Question: How do I get the parameters of the impact-damage model, with error bars, from low-k breakdown times?

I have median times to breakdown for a dense SiCOH dielectric between two wires, at T = 400 K and five fields. The values are made up for the exercise and rounded as data are:

E = 3.0 MV/cm:  t = 1.2 × 10⁵ s
E = 3.5 MV/cm:  t = 1.5 × 10⁴ s
E = 4.0 MV/cm:  t = 3300 s
E = 5.0 MV/cm:  t = 180 s
E = 6.0 MV/cm:  t = 21 s

Each ln t has an independent error of zero mean and standard deviation σ = 0.10, rounding included. The fields are voltage divided by wire spacing, so they share a scale uncertainty of 5 %.

In the model, electrons are injected at a rate proportional to exp[b√E/(kT)] and do damage after gaining an energy W in free flight. For the mean free path I assume L = 2 nm, with an assumed uncertainty of 0.4 nm. What are W and b, what is the field acceleration at 4 MV/cm, and what lifetime follows at 1 MV/cm? How well is each of them known?

Answer

Your data fix the acceleration at 4 MV/cm much more tightly than they fix W or b, because the errors of those two parameters nearly cancel in it. Below, q is the elementary charge, k is Boltzmann's constant, and ± means one standard deviation. The uncertainties of L and of the field scale are added in the last section.

1. The lifetime law

Take the field as uniform and the injected current as constant in time. Let an electron start from rest after each collision and fly along the field for a distance ℓ, distributed with density exp(−ℓ/L)/L. Flights cut short by the electrodes are left out of the model. The energy gained is qEℓ, so a flight reaches W if ℓ > W/(qE). Integrating the density from that length to infinity gives the probability

P = exp[−W/(qLE)].

Suppose that each such flight creates a defect with a fixed probability, that the number of flights per electron does not depend on E, and that the median sample fails at a fixed number of defects. The lifetime is then inversely proportional to the injection rate times P:

t_f = C exp[W/(qLE) − b√E/(kT)].   (1)

At the given temperature, C, W, L and b are taken to be independent of field. The local acceleration is

γ(E) = −d ln t_f/dE = W/(qLE²) + b/(2kT√E).   (2)

W and L enter (1) as the ratio W/L. The lifetimes therefore determine that ratio, and a value of W rests on the assumed L.

2. The inversion

Choose the reference field E₀ = 4 MV/cm and define

u = E₀/E,  v = −√(E/E₀),  A = W/(qLE₀),  B = b√E₀/(kT).

With y = ln(t_f/1 s) and c = ln(C/1 s), equations (1) and (2) become

y = c + Au + Bv,  γ = (Au − Bv/2)/E.   (3)

The first is linear in the three unknowns. Since the N = 5 errors are equal, use unweighted least squares. Let ⟨u⟩, ⟨v⟩ and ⟨y⟩ be the means over the data, let Δu, Δv and Δy be the deviations from them, and write S_uv = Σ Δu Δv, and likewise for the other pairs. Setting the derivatives of the summed squared residuals to zero gives c = ⟨y⟩ − A⟨u⟩ − B⟨v⟩ and

S_uu A + S_uv B = S_uy,
S_uv A + S_vv B = S_vy.

With D = S_uu S_vv − S_uv², the solution is

A = (S_vv S_uy − S_uv S_vy)/D,
B = (S_uu S_vy − S_uv S_uy)/D.   (4)

Your data give

S_uu = 0.281977,  S_vv = 0.0824030,  S_uv = 0.150758,
S_uy = 3.64896,  S_vy = 1.97670,  D = 5.077 × 10⁻⁴.

Hence A = 5.28, B = 14.3 and c = 17.0. The summed squared residuals divided by σ² come to χ² = 1.9, against an expectation value of N − 3 = 2 if the model and σ are right.

3. How the errors carry through

Let εᵢ be the error of yᵢ. Because the Δu sum to zero, S_uy changes by Σ Δuᵢ εᵢ, and in the same way S_vy changes by Σ Δvᵢ εᵢ. Independence of the εᵢ then gives

Var S_uy = σ² S_uu,  Var S_vy = σ² S_vv,  Cov(S_uy, S_vy) = σ² S_uv.

Equation (4) is linear in these two sums. For A it yields

Var A = σ² (S_vv² S_uu − 2 S_vv S_uv² + S_uv² S_vv)/D² = σ² S_vv/D,

and the same step gives Var B = σ² S_uu/D and Cov(A, B) = −σ² S_uv/D. For any fixed numbers m and n it follows that

Var(mA + nB) = σ² (m² S_vv − 2mn S_uv + n² S_uu)/D.   (5)

The correlation coefficient of A and B is −r, where r = S_uv/√(S_uu S_vv) = 0.989. It lies so close to −1 because u and v are nearly linear functions of each other over your fields. Writing Var A = σ²/[S_uu(1 − r²)] shows the cost: the error of A is 1/√(1 − r²) = 6.8 times what it would be if B were known.

Numerically, A = 5.3 ± 1.3 and B = 14.3 ± 2.4. Undoing the scaling gives

W/(qL) = AE₀ = 21 ± 5 MV/cm,
W = 4.2 ± 1.0 eV,
b = BkT/√E₀ = 0.25 ± 0.04 eV·(cm/MV)^(1/2).

These are parameters of the model dielectric behind the exercise. Their relative errors are 24 % for W and 16 % for b.

4. The acceleration

At E₀, equation (3) reads γ = (A + B/2)/E₀. The energy threshold contributes 1.32 cm/MV and the injection 1.79 cm/MV. Equation (5) with m = 1 and n = 1/2 gives

γ(E₀) = 3.11 ± 0.05 cm/MV,

a relative error of 1.6 %.

The cancellation can be read from the second normal equation. If A is displaced by δA and B is refitted, B moves by −(S_uv/S_vv) δA = −1.83 δA. The sum A + B/2 then moves by just 0.085 δA.

5. The extrapolation

Assume that (1) holds with the same constants down to 1 MV/cm. The fitted law is

y = ⟨y⟩ + A(u − ⟨u⟩) + B(v − ⟨v⟩).

The mean ⟨y⟩ has variance σ²/N. It is uncorrelated with A and B, since its covariances with S_uy and S_vy are proportional to Σ Δu and Σ Δv, which vanish. Therefore

Var y = σ²/N + Var(mA + nB),  with m = u − ⟨u⟩ and n = v − ⟨v⟩.   (6)

Setting u = v = 0 gives the error of c, which is 3.7. So C = 2.5 × 10⁷ s, uncertain by a factor of 39.

At 1 MV/cm, m = 3.01 and n = 0.529, and y = 31.0 ± 2.6. The model lifetime is 3 × 10¹³ s, uncertain by a factor of 14 either way. The acceleration there is 24.7 ± 4.5 cm/MV, from (3) and (5). The threshold term now supplies 86 % of it, against 42 % at E₀, so the error of B no longer offsets most of the error of A.

Extrapolating with the constant slope γ(E₀) would give 3.4 × 10⁷ s instead. This is shorter because, for positive W and b,

d² ln t_f/dE² = 2W/(qLE³) + b/(4kT E^(3/2)) > 0,

so ln t_f lies above its tangent on both sides of E₀.

How well do the five measured times fix the lifetime at lower fields? The plot shows the data at T = 400 K, the fitted law (1), the curves one standard deviation of y above and below it from (6), and the extrapolation with the constant slope γ(E₀). The error band is narrow across the data and opens to a factor of 14 either way at 1 MV/cm, where the constant slope falls far outside it, about 6 orders of magnitude below the fit.

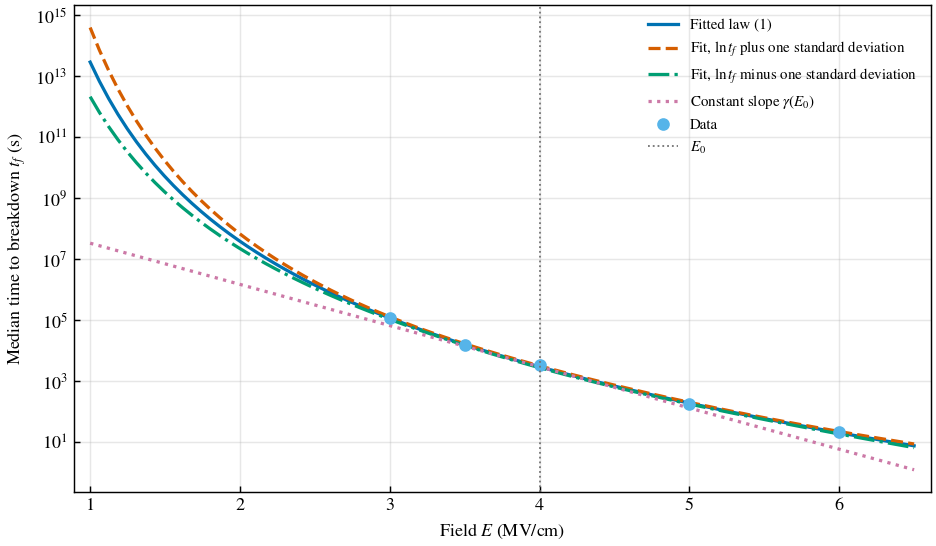

6. The field scale and the mean free path

Suppose the true fields are λ times the stated ones, so that the reference field of the fit is really λE₀. Then u and v are unchanged, and so are A, B, χ² and the lifetime predicted for a given voltage on the same structure. The fit cannot detect such an error. The inferred W, however, scales as λ, b as 1/√λ, and the acceleration at the test voltage that nominally gives 4 MV/cm as 1/λ. At a true field of E₀ = 4 MV/cm, equation (2) with the rescaled W and b gives

γ(E₀) = [λA + B/(2√λ)]/E₀.

The two terms shift in opposite directions, and at λ = 1 the sensitivity is κ = d ln γ(E₀)/d ln λ = (A − B/4)/(A + B/2) = 0.14.

Treat the errors of the lifetimes, of λ and of L as independent, and write ρ for a relative standard deviation. To first order in the errors,

ρ_W² = ρ_A² + ρ_λ² + ρ_L²,
ρ_b² = ρ_B² + ρ_λ²/4,
ρ_γ² = ρ_fit² + κ²ρ_λ²,

where ρ_fit is the 1.6 % of section 4. The totals are 32 % for W, 17 % for b and 1.8 % for γ at a true field of 4 MV/cm. The largest contribution to each is the scatter of the lifetimes, amplified for W and b by the correlation of A and B. For the acceleration at the test voltage that nominally gives 4 MV/cm, κ is replaced by −1; the total is then 5.3 %, and its largest contribution is the wire spacing.